Dear colleague,

The bit in your toggle counter ends in the wrong state when an odd number of its write pulses have failed. If each of $N$ pulses fails independently with probability $p$, the probability of this is

$$W_N=\tfrac12\left[1-(1-2p)^N\right].$$

Below I derive this law in two ways, extend it to unequal pulses, thermal reversals and direction-dependent failures, and evaluate it for your counter.

## Premises and conventions

The bit is the free layer of a magnetic tunnel junction. I write its state as $b=0$ for parallel and $b=1$ for antiparallel magnetisations. A precessional voltage pulse is meant to carry the free layer from the well it occupies to the opposite one. The premises are these.

1. Before the first pulse and after each pulse the bit is in one of the two states. The initial state $b_0$ is known.
2. Each pulse has one of two outcomes. A success changes $b$ into $1-b$, and a failure leaves $b$ as it was.
3. The failures are independent events, each of probability $p$ with $0\le p\le 1$, whatever the value of $b_0$.
4. Between pulses the state doesn't change. No intermediate reading is used to correct it, and the final reading is free of error.

Let $X_n=1$ if pulse $n$ fails and $X_n=0$ if it succeeds. Premise 3 says that $X_1,\dots,X_N$ are independent and that each equals 1 with probability $p$. The state before pulse $n$ is determined by $b_0$ and $X_1,\dots,X_{n-1}$. Hence $X_n$ is also independent of the state in which pulse $n$ finds the bit. In particular, the failure probability is the same for both writing directions. I drop this condition in a later section.

"Wrong" means different from the target, and the target is the state that $N$ successful toggles would have produced from $b_0$. The quantity $W_N$ is thus the probability of a wrong final state. It isn't the probability that some pulse has failed on the way.

## Why parity decides

Let $\oplus$ denote addition modulo 2, so that $1\oplus1=0$. Premise 2 then takes the form

$$b_n=b_{n-1}\oplus1\oplus X_n .$$

For $X_n=0$ the right side is the opposite state. For $X_n=1$ the two ones cancel and the state stays. Applying this relation $N$ times gives

$$b_N=b_0\oplus(N\bmod 2)\oplus(K_N\bmod 2),\qquad K_N=\sum_{n=1}^{N}X_n ,$$

where $K_N$ is the number of failures. The target follows by setting all $X_n$ to zero:

$$t_N=b_0\oplus(N\bmod 2).$$

The error variable $e_N=b_N\oplus t_N$ is 1 for a wrong bit and 0 for a right one. In it the initial state and the number of intended toggles cancel, which leaves

$$e_N=K_N\bmod 2 .$$

The bit is therefore wrong if and only if the number of failures is odd.

Three pulses on a bit that starts in 0 show the mechanism. The target sequence is $0\to1\to0\to1$. If the second pulse alone fails, the bit runs through $0\to1\to1\to0$ and ends wrong. If the second and the third pulse both fail, it runs through $0\to1\to1\to1$ and ends right. The second failure has undone the error left by the first.

## First derivation: one pulse at a time

Let $W_n$ be the probability that the bit is wrong after $n$ pulses. Since $b_0$ is known, $W_0=0$. A bit can be wrong after pulse $n$ in two mutually exclusive ways:

- It was wrong before the pulse, and the pulse succeeded. Bit and target both changed, so they still differ.
- It was right before the pulse, and the pulse failed. The target changed and the bit didn't.

By independence the probability of each way is a product, and the two add up to

$$W_n=(1-p)\,W_{n-1}+p\,(1-W_{n-1})=p+(1-2p)\,W_{n-1}.$$

The value $\tfrac12$ is a fixed point of this map, because $p+(1-2p)\tfrac12=\tfrac12$. Subtracting the fixed-point equation from the recurrence removes the constant term:

$$W_n-\tfrac12=(1-2p)\left(W_{n-1}-\tfrac12\right).$$

Each pulse multiplies the distance from $\tfrac12$ by the same factor. After $N$ pulses, with $W_0=0$,

$$W_N-\tfrac12=(1-2p)^N\left(0-\tfrac12\right),$$

and this is the law stated at the start:

$$\boxed{W_N=\tfrac12\left[1-(1-2p)^N\right]}$$

For $N=0$ the power is read as 1, also at $p=\tfrac12$. For $N=1$ the formula returns $W_1=p$, as it must: one failed pulse is one wrong bit.

## Second derivation: counting the failures

The same result follows from the distribution of $K_N$. A given set of $k$ failed pulses has probability $p^k(1-p)^{N-k}$, and there are $\binom Nk$ such sets. Summing over odd $k$ gives

$$W_N=\sum_{k\ \mathrm{odd}}\binom Nk p^k(1-p)^{N-k}.$$

To extract the odd terms, write the binomial theorem twice, once with $+p$ and once with $-p$:

$$1=\left[(1-p)+p\right]^N=\sum_{k=0}^{N}\binom Nk p^k(1-p)^{N-k},$$

$$(1-2p)^N=\left[(1-p)-p\right]^N=\sum_{k=0}^{N}(-1)^k\binom Nk p^k(1-p)^{N-k}.$$

In the difference of the two lines the even terms cancel and the odd terms appear twice. Half the difference is $W_N$, in agreement with the recurrence.

Half the sum of the two lines is the probability of an even number of failures, $\tfrac12[1+(1-2p)^N]$. It contains the faultless run, $k=0$, whose probability is $(1-p)^N$. Removing that term leaves the probability that failures occurred and compensated each other:

$$C_N=\tfrac12\left[1+(1-2p)^N\right]-(1-p)^N .$$

The probability of at least one failure is $A_N=1-(1-p)^N$. It splits into the odd cases and the compensated ones, $A_N=W_N+C_N$. A final reading detects the first group and misses the second.

## How the error grows

For $0<p<\tfrac12$ the factor $1-2p$ lies between 0 and 1. Then $W_N$ rises with each pulse, stays below $\tfrac12$ and tends to $\tfrac12$ as $N\to\infty$. In that limit the final reading carries no information about whether the target state was $0$ or $1$.

For $\tfrac12<p<1$ the factor is negative and its magnitude is below 1, so $W_N$ approaches $\tfrac12$ while alternating about it. At $p=1$ no pulse toggles the bit. The formula then gives $W_N=1$ for odd $N$ and $W_N=0$ for even $N$, as it should for a bit that never moves.

Two bounds follow from the recurrence, written as $W_n=W_{n-1}+p-2pW_{n-1}$. Since the last term is not positive, each pulse adds at most $p$, and therefore

$$W_n\le np .$$

Inserting this bound, in the form $W_{n-1}\le(n-1)p$, into the last term shows that pulse $n$ adds at least $p-2(n-1)p^2$. Summing over $n=1,\dots,N$ with $\sum_{n=1}^N(n-1)=N(N-1)/2$ gives

$$Np-N(N-1)p^2\;\le\;W_N\;\le\;Np .$$

The simple estimate $Np$ thus exceeds the true value by at most $N(N-1)p^2$. Relative to $Np$, the excess is at most $(N-1)p$. You can use $Np$ whenever $(N-1)p$ is below the relative accuracy you need.

## Reading the law backwards

Suppose you require $W_N\le\varepsilon$, with $0\le\varepsilon<\tfrac12$ and $0<p<\tfrac12$. This is equivalent to $(1-2p)^N\ge1-2\varepsilon$. Take logarithms and divide by $\ln(1-2p)$, which is negative and so reverses the inequality:

$$N\le\frac{\ln(1-2\varepsilon)}{\ln(1-2p)} .$$

The largest allowed number of pulses is the integer part of the right side.

If you know $W_N$ instead and want $p$, solve the law for it. For $0\le p<\tfrac12$ the base $1-2p$ is positive, its positive $N$th root is unique, and

$$p=\tfrac12\left[1-(1-2W_N)^{1/N}\right].$$

The restriction $p<\tfrac12$ matters for even $N$, because $p$ and $1-p$ then give the same $W_N$. A single pulse resolves the ambiguity, since $W_1=p$.

## Unequal pulses and thermal reversals

Now let pulse $i$ have its own failure probability $p_i$, with the failures still independent. The parity argument doesn't involve the probabilities, so the bit is still wrong exactly when $K_N$ is odd. Consider the sign $(-1)^{K_N}$, which is $+1$ for a right bit and $-1$ for a wrong one. Its mean is

$$\left\langle(-1)^{K_N}\right\rangle=(1-W_N)-W_N=1-2W_N .$$

The sign is also the product of the factors $(-1)^{X_i}$. Each factor has the mean $(1-p_i)-p_i=1-2p_i$, and for independent variables the mean of a product is the product of the means. Hence

$$W_N=\tfrac12\left[1-\prod_{i=1}^{N}(1-2p_i)\right].$$

With equal $p_i$ this is the boxed law again.

The product form lets you relax premise 4. A spontaneous reversal between two pulses changes $b$ and leaves the target alone, so it changes $e$ just as a failed pulse does. If reversals in the waiting intervals are independent of each other and of the failures, and an interval ends with the bit reversed with probability $r$ from either state, that interval contributes a factor $1-2r$. By the same argument, an independent misreading of probability $\rho$ at the end contributes a factor $1-2\rho$.

For thermal hopping between two wells of equal depth, let $\Gamma$ be the rate of leaving either well. The probability $r(t)$ of finding the bit reversed after a time $t$ grows by hops out of the original well and shrinks by hops back:

$$\frac{dr}{dt}=\Gamma(1-r)-\Gamma r=\Gamma(1-2r),\qquad r(0)=0 .$$

The quantity $1-2r$ therefore obeys $d(1-2r)/dt=-2\Gamma(1-2r)$ and equals $e^{-2\Gamma t}$. With equal pulses, each followed by a wait $\tau$, and an error-free reading,

$$W_N=\tfrac12\left[1-(1-2p)^N e^{-2N\Gamma\tau}\right].$$

Write errors and retention errors enter as two factors of one product. Setting $\Gamma\tau=0$ restores premise 4.

## When the two directions fail differently

The boxed law needs a failure probability that doesn't depend on the state of the bit. Suppose instead that a pulse fails with probability $u$ when it finds the bit in state 0 and with probability $v$ when it finds it in state 1, whatever happened earlier. Let $b_0=0$ and $u+v<2$, and define $\lambda=1-u-v$.

After an even number $n$ of pulses the target is 0. A right bit is then in state 0 and becomes wrong if the next pulse fails, with probability $u$. A wrong bit is in state 1 and stays wrong if the next pulse succeeds, with probability $1-v$. This gives

$$W_{n+1}=u(1-W_n)+(1-v)W_n=u+\lambda W_n\qquad(n\ \text{even}).$$

After an odd number of pulses the target is 1, and the roles of $u$ and $v$ are exchanged:

$$W_{n+1}=v+\lambda W_n\qquad(n\ \text{odd}).$$

Combining an even step with the odd step after it, I find

$$W_{n+2}=v+\lambda u+\lambda^2W_n=(u+v)(1-u)+\lambda^2W_n ,$$

where $v+\lambda u=v+u-u(u+v)$ was used. Since $1-\lambda^2=(1-\lambda)(1+\lambda)=(u+v)(2-u-v)$, the value

$$W^*=\frac{1-u}{2-u-v}$$

is a fixed point of the two-step map. The distance from it shrinks by $\lambda^2$ per pair of pulses. Starting from $W_0=0$ and applying $N/2$ pairs gives

$$W_N=\frac{1-u}{2-u-v}\left[1-(1-u-v)^N\right]\qquad(N\ \text{even}).$$

With the mean failure probability $\bar p=(u+v)/2$ this becomes

$$W_N=\frac{1-u}{1-\bar p}\cdot\tfrac12\left[1-(1-2\bar p)^N\right]\qquad(N\ \text{even}).$$

For an even number of pulses, then, a direction-dependent failure probability is covered by the boxed law at the mean $\bar p$, times the factor $(1-u)/(1-\bar p)$. For $u=v=p$ the factor is 1.

## When the failure probability differs between runs

A different departure arises if $p$ is the same for all pulses of one run but varies from run to run, or from junction to junction. Within each run the boxed law holds, and the fraction of wrong bits expected over many runs is the mean of $W_N(p)$ over the distribution of $p$. Differentiating twice with respect to $p$, for $N\ge2$, gives

$$\frac{d^2W_N}{dp^2}=-2N(N-1)(1-2p)^{N-2}.$$

This is not positive for $0\le p\le\tfrac12$, so $W_N$ is a concave function of $p$ there. Jensen's inequality then states

$$\left\langle W_N(p)\right\rangle\le W_N\!\left(\langle p\rangle\right)$$

for any distribution of $p$ on that interval. If you insert the mean failure probability into the law, you obtain an upper bound on the mean error. Conversely, if you compute one $p$ from the pooled fraction of wrong bits, the result is at most the true mean $\langle p\rangle$, because $W_N$ increases with $p$ on this interval.

## Your toggle counter

Take the bit that receives all $N=$ 1024 pulses, with the given failure probability $p=$ 10⁻⁵ per pulse and the four premises as stated. Since $N$ is even, the target is the initial state, and a wrong bit is one that reads opposite to it.

The logarithm of the power is $N\ln(1-2p)=$ −0.020480, so $(1-2p)^N=$ 0.97973. The law gives

$$W_N=\tfrac12\left[1-(1-2p)^N\right]$$

with the value 0.010136. The related probabilities and bounds for the same run are:

| Quantity | Value |
|---|---|
| Lower bound $Np-N(N-1)p^2$ | 0.010135 |
| Wrong final state, $W_N$ | 0.010136 |
| At least one failure, $A_N$ | 0.010188 |
| Upper bound $Np$ | 0.010240 |
| Failures that compensate, $C_N$ | 5.18 × 10⁻⁵ |

The wrong-state probability lies between its two bounds, and $W_N$ and $C_N$ add up to $A_N$. Over many such runs, the counter bit ends in the wrong state in 1.01 percent of them, or on average once in 98.7 runs.

The probabilities $W_N$, $A_N$ and $C_N$ are plotted against the number of pulses $N$, with the failure probability fixed at $p=$ 10⁻⁵. At the pulse number of your counter, $W_N$ and $A_N$ nearly coincide, because compensated failures are still rare. With many more pulses $A_N$ approaches 1, while $W_N$ and $C_N$ both level off at $\tfrac12$.

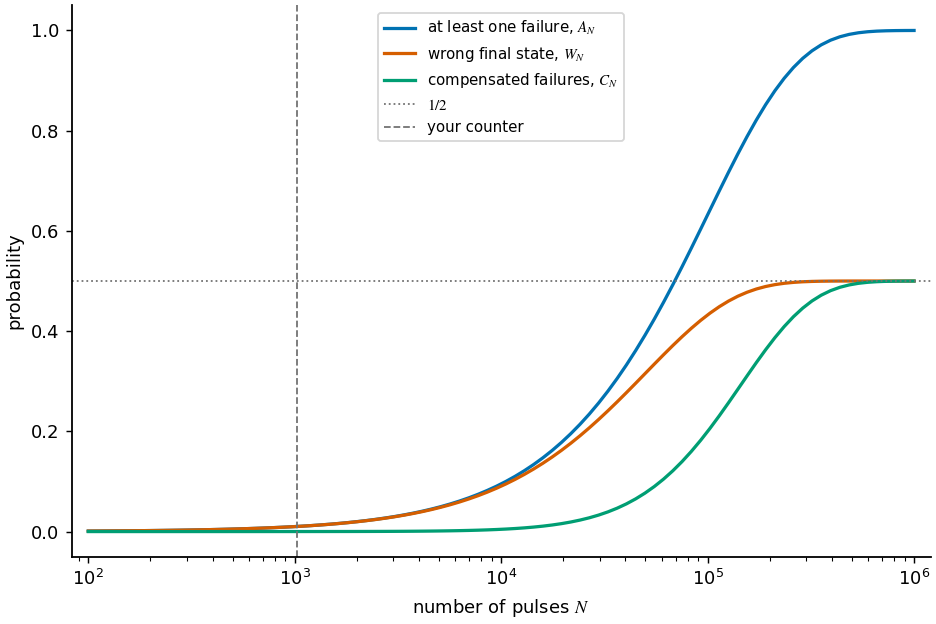

